\section*{Electrostatic potential above a rocksalt (100) surface: solution key}

\paragraph{Question.}
A crystal with the rocksalt structure fills the half-space below its (100) surface. Find the electrostatic potential above the surface, isolate the term that decays most slowly with height, and derive the induction energy of a small polarisable molecule. Evaluate the result for a model of CH$_4$ on MgO(100).

\paragraph{Premises and conventions.}
\begin{enumerate}
\item The ions are fixed point charges $+q$ and $-q$, with $q>0$. They neither move nor polarise, and the surface layers keep the bulk spacing.
\item The length $a$ is the nearest distance between unlike ions, which is half the edge of the conventional cubic cell.
\item The ions sit at $(ma,\,na,\,-la)$, where $m,n$ are all integers and $l=0,1,2,\dots$ The charge at each site is $(-1)^{m+n+l}q$. The origin is thus a positive ion of the top layer, and $z$ is the height above the plane of the top ion centres.
\item The potential of each layer has the lateral periodicity of its charges and tends to zero far from the layer on both sides. SI units are used.
\end{enumerate}
The abbreviations are
\begin{equation}
X=\frac{\pi x}{a},\qquad Y=\frac{\pi y}{a},\qquad
G_{jk}=\frac{\pi}{a}\sqrt{j^2+k^2},\qquad
w=e^{-\sqrt2\,\pi},\qquad u=e^{-\sqrt2\,\pi z/a}.
\end{equation}

\subsection*{(a) Charge density of the top layer [4 marks]}
The surface charge density of the layer $l=0$ is a product of two alternating combs,
\begin{equation}
\sigma(x,y)=q\,f(x)f(y),\qquad f(x)=\sum_{m=-\infty}^{\infty}(-1)^m\delta(x-ma).
\end{equation}
The comb $f$ has period $2a$. One period, taken from $-a/2$ to $3a/2$, contains a positive spike at $0$ and a negative spike at $a$. Its Fourier coefficients are therefore
\begin{equation}
c_j=\frac1{2a}\int_{-a/2}^{3a/2}f(x)\,e^{-i\pi jx/a}\,dx
=\frac{1-e^{-i\pi j}}{2a}=\frac{1-(-1)^j}{2a}.
\end{equation}
They vanish for even $j$ and equal $1/a$ for odd $j$. Pairing $j$ with $-j$ gives, as an identity between distributions,
\begin{equation}
f(x)=\frac2a\sum_{j=1,3,5,\dots}\cos(jX).
\end{equation}
The charge density follows by multiplication:
\begin{equation}
\sigma(x,y)=\frac{4q}{a^2}\sum_{j,k\ \mathrm{odd}>0}\cos(jX)\cos(kY).
\label{eq:sigma}
\end{equation}
There is no term with $j=k=0$, because the layer is neutral.

\subsection*{(b) Potential of one layer [4 marks]}
Consider one harmonic $\sigma_{jk}\cos(jX)\cos(kY)$ of the density, and write its potential as $v(z)\cos(jX)\cos(kY)$. Away from the plane $z=0$ there is no charge, so Laplace's equation holds:
\begin{equation}
v''(z)=G_{jk}^2\,v(z),\qquad z\ne0.
\end{equation}
The solutions are $e^{G_{jk}z}$ and $e^{-G_{jk}z}$. Decay on both sides and continuity at the plane leave $v(z)=v_0e^{-G_{jk}|z|}$. Gauss's law relates the jump of the normal field to the surface charge:
\begin{equation}
-\varepsilon_0\left[v'(0^+)-v'(0^-)\right]=2\varepsilon_0G_{jk}v_0=\sigma_{jk}.
\end{equation}
Hence
\begin{equation}
v(z)=\frac{\sigma_{jk}}{2\varepsilon_0G_{jk}}\,e^{-G_{jk}|z|}.
\label{eq:harmonic}
\end{equation}
A harmonic of the potential without a matching charge would have $v_0=0$ by the same jump condition. A laterally uniform part without charge would be linear in $z$, and its decay on both sides makes it zero. The potential of the layer is thus fixed by its charges.

Inserting $\sigma_{jk}=4q/a^2$ from (\ref{eq:sigma}) gives the top-layer potential
\begin{equation}
\Phi_0(x,y,z)=\frac{2q}{\pi\varepsilon_0a}\sum_{j,k\ \mathrm{odd}>0}
\frac{\cos(jX)\cos(kY)}{\sqrt{j^2+k^2}}\,e^{-G_{jk}|z|}.
\label{eq:layer}
\end{equation}

\subsection*{(c) Summation over the layers [4 marks]}
Layer $l$ lies at $-la$ and carries the charge pattern of the top layer multiplied by $(-1)^l$. A point at height $z>0$ lies a distance $z+la$ above it. The total potential is
\begin{equation}
\Phi(x,y,z)=\sum_{l=0}^{\infty}(-1)^l\,\Phi_0(x,y,z+la).
\label{eq:stack}
\end{equation}

To exchange the sum over layers with the sum over harmonics, absolute convergence must be shown. From $2(j^2+k^2)-(j+k)^2=(j-k)^2\ge0$ it follows that $\sqrt{j^2+k^2}\ge(j+k)/\sqrt2$. With $s=e^{-\pi z/(\sqrt2a)}$, so that $s^2=u$, this gives
\begin{equation}
\sum_{j,k\ \mathrm{odd}>0}e^{-G_{jk}z}
\le\left(\sum_{j\ \mathrm{odd}>0}s^j\right)^2
=\left(\frac{s}{1-s^2}\right)^2=\frac{u}{(1-u)^2}.
\label{eq:bound}
\end{equation}
The sum is finite for every $z>0$. A deeper layer adds the factor $e^{-G_{jk}la}\le w^l$, and the sum of $w^l$ over $l$ is finite because $w<1$. The double series therefore converges absolutely, and the layers may be summed first. For each harmonic they form a geometric series:
\begin{equation}
\sum_{l=0}^{\infty}(-1)^le^{-G_{jk}la}=\frac1{1+e^{-G_{jk}a}}.
\end{equation}
The potential above the surface is
\begin{equation}
\boxed{\;\Phi=\frac{2q}{\pi\varepsilon_0a}\sum_{j,k\ \mathrm{odd}>0}
\frac{\cos(jX)\cos(kY)}{\sqrt{j^2+k^2}}\,
\frac{e^{-G_{jk}z}}{1+e^{-G_{jk}a}},\qquad z>0.\;}
\label{eq:full}
\end{equation}

\subsection*{(d) Leading term and its remainder [4 marks]}
The smallest decay constant belongs to $j=k=1$, for which $G_{11}=\sqrt2\,\pi/a$ and $G_{11}a=\sqrt2\,\pi$. Every other pair of positive odd integers has $j^2+k^2\ge10$ and decays faster. The prefactor of the slowest term is $2/\sqrt2=\sqrt2$ times $q/(\pi\varepsilon_0a)$, so
\begin{equation}
\boxed{\;\Phi_1=\frac{\sqrt2\,q}{\pi\varepsilon_0a}\,
\cos\frac{\pi x}{a}\cos\frac{\pi y}{a}\,
\frac{e^{-\sqrt2\,\pi z/a}}{1+e^{-\sqrt2\,\pi}}.\;}
\label{eq:lead}
\end{equation}

The remainder can be bounded. In the omitted terms of (\ref{eq:full}), the cosines are at most 1 in magnitude, $1/\sqrt{j^2+k^2}$ is less than $1/\sqrt2$, and the layer factor is less than 1. The bound (\ref{eq:bound}) includes the term $j=k=1$, whose value is $u$. Removing it gives
\begin{equation}
|\Phi-\Phi_1|\le\frac{\sqrt2\,q}{\pi\varepsilon_0a}\,u
\left[\frac1{(1-u)^2}-1\right]
=\frac{\sqrt2\,q}{\pi\varepsilon_0a}\,\frac{u^2(2-u)}{(1-u)^2}.
\end{equation}
The right-hand side is of order $u^2$, whereas the amplitude of $\Phi_1$ is of order $u$. At a fixed lateral position with $\cos X\cos Y\ne0$, the ratio $\Phi/\Phi_1$ therefore tends to 1 as $z/a$ grows. Where $\cos X=0$ or $\cos Y=0$, every term of (\ref{eq:full}) vanishes, since $\cos(j\pi/2)=0$ for odd $j$. On those lines both $\Phi$ and $\Phi_1$ are zero.

\subsection*{(e) Field and induction energy [6 marks]}
Let $A=\sqrt2\,q/[\pi\varepsilon_0a(1+w)]$, so that $\Phi_1=A\,u\cos X\cos Y$. The components of $\mathbf E_1=-\nabla\Phi_1$ are
\begin{equation}
E_{1x}=\frac{\pi A}{a}u\sin X\cos Y,\quad
E_{1y}=\frac{\pi A}{a}u\cos X\sin Y,\quad
E_{1z}=\frac{\sqrt2\,\pi A}{a}u\cos X\cos Y.
\end{equation}
In the sum of squares, the factor 2 from $E_{1z}^2$ is shared between the two lateral terms:
\begin{align}
|\mathbf E_1|^2
&=\frac{\pi^2A^2u^2}{a^2}\left[\cos^2Y(\sin^2X+\cos^2X)+\cos^2X(\sin^2Y+\cos^2Y)\right]\nonumber\\
&=\frac{2q^2}{\varepsilon_0^2a^4}\,
\frac{\cos^2X+\cos^2Y}{(1+w)^2}\,e^{-2\sqrt2\,\pi z/a}.
\label{eq:field}
\end{align}

The molecule is treated as a point with a linear, isotropic polarisability $4\pi\varepsilon_0\alpha'$, where $\alpha'$ is the polarisability volume. For CH$_4$ the isotropy follows from tetrahedral symmetry, under which a symmetric second-rank tensor is a multiple of the unit tensor. The induced dipole is $\mathbf p=4\pi\varepsilon_0\alpha'\mathbf E$. As the field builds up from zero, the energy changes by $dU=-\mathbf p\cdot d\mathbf E$, and integration gives
\begin{equation}
U=-\tfrac12\,(4\pi\varepsilon_0\alpha')\,|\mathbf E|^2.
\label{eq:ind}
\end{equation}
With (\ref{eq:field}) the leading induction energy is
\begin{equation}
\boxed{\;U_1=-\frac{4\pi\alpha'q^2}{\varepsilon_0a^4}\,
\frac{\cos^2(\pi x/a)+\cos^2(\pi y/a)}{(1+e^{-\sqrt2\,\pi})^2}\,
e^{-2\sqrt2\,\pi z/a}.\;}
\label{eq:energy}
\end{equation}
The decay constant is twice that of the potential, because the energy is quadratic in the field. The lateral average of $\cos^2X+\cos^2Y$ is 1, while its value above either kind of ion is 2.

\paragraph{Error of the leading energy.}
For a general harmonic, the same grouping of squares gives
\begin{equation}
\left|\nabla\left[\cos(jX)\cos(kY)e^{-G_{jk}z}\right]\right|^2
=\frac{\pi^2}{a^2}\left[j^2\cos^2(kY)+k^2\cos^2(jX)\right]e^{-2G_{jk}z}
\le G_{jk}^2e^{-2G_{jk}z}.
\end{equation}
The factor $G_{jk}$ cancels the denominator $\sqrt{j^2+k^2}$ in (\ref{eq:full}). Each harmonic thus contributes a field of magnitude at most $(2q/\varepsilon_0a^2)e^{-G_{jk}z}$. By (\ref{eq:bound}) these contributions converge uniformly for $z\ge z_{\min}>0$, which justifies differentiation term by term. Omitting $j=k=1$ as before,
\begin{equation}
|\mathbf E-\mathbf E_1|\le\frac{2q}{\varepsilon_0a^2}\,u
\left[\frac1{(1-u)^2}-1\right].
\end{equation}
Above an ion, (\ref{eq:field}) gives $|\mathbf E_1|=2qu/[\varepsilon_0a^2(1+w)]$. The relative field error there is at most
\begin{equation}
\delta=(1+w)\left[\frac1{(1-u)^2}-1\right].
\end{equation}
Since $\big||\mathbf E|^2-|\mathbf E_1|^2\big|\le|\mathbf E-\mathbf E_1|\,(2|\mathbf E_1|+|\mathbf E-\mathbf E_1|)$, the relative energy error above an ion satisfies
\begin{equation}
\left|\frac{U}{U_1}-1\right|\le2\delta+\delta^2.
\label{eq:error}
\end{equation}

At any other fixed lateral position with $\cos^2X+\cos^2Y>0$, the field error is again of order $u^2$ and $|\mathbf E_1|$ of order $u$, so $U/U_1$ tends to 1 as $z/a$ grows. The exception is the centre of a square of four surface ions, where $\cos X=\cos Y=0$. Each component of the gradient of every harmonic retains a factor $\cos(jX)$ or $\cos(kY)$, so the full field and the dipole induction energy vanish there at every height.

\subsection*{(f) Numerical illustration [3 marks]}
The model of CH$_4$ on MgO(100) uses an assumed ion spacing $a=$ 0.21 nm, an assumed charge number 2, so that $q$ is 2 elementary charges, and an assumed polarisability volume $\alpha'=$ 2.5 \AA$^3$. The molecular centre is placed directly above a positive ion at $z=$ 0.3 nm. At this point $\cos X=\cos Y=1$.

The decay factor is $u=$ 0.00175. Equation (\ref{eq:lead}) gives
\begin{equation}
\Phi_1=\frac{\sqrt2\,q\,u}{\pi\varepsilon_0a(1+w)}=\text{0.134 V}.
\end{equation}
The field points away from the surface and has the magnitude
\begin{equation}
|\mathbf E_1|=\frac{2q\,u}{\varepsilon_0a^2(1+w)}=\text{2.84 V/nm}.
\end{equation}
The induction energy from (\ref{eq:energy}) is
\begin{equation}
U_1=-\frac{8\pi\alpha'q^2u^2}{\varepsilon_0a^4(1+w)^2}=\text{-7.01 meV}.
\end{equation}
The bound (\ref{eq:error}) on the relative error from omitted harmonics evaluates to 0.712\%. The energy falls by a factor $e$ for each rise of $a/(2\sqrt2\,\pi)=$ 0.0236 nm. These values belong to the model with the stated assumed parameters.

Close to the surface the full field above a positive ion exceeds the leading term, and with increasing height the two curves merge into a single exponential decay. The plot shows $|\mathbf E|$ and $|\mathbf E_1|$ against $z$ on a logarithmic scale, with $a=$ 0.21 nm and $q$ equal to 2 elementary charges held fixed. The full field is summed over odd $j$ and $k$ up to 7.

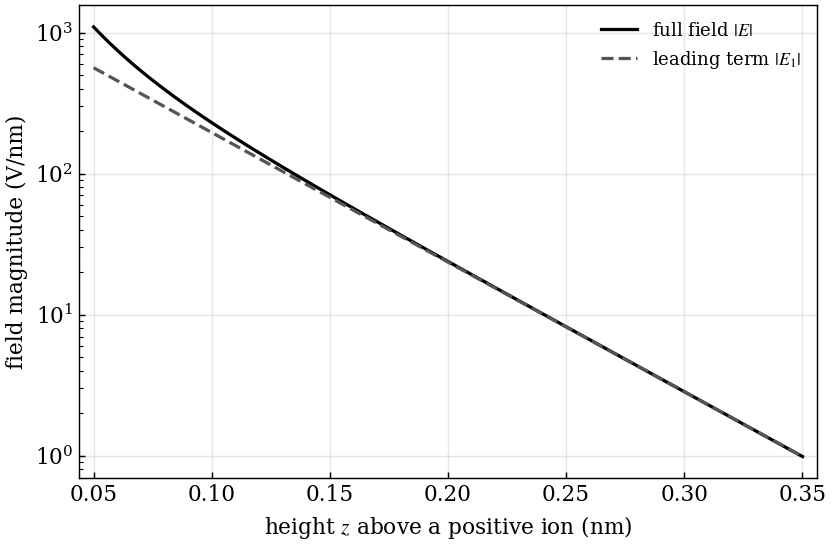

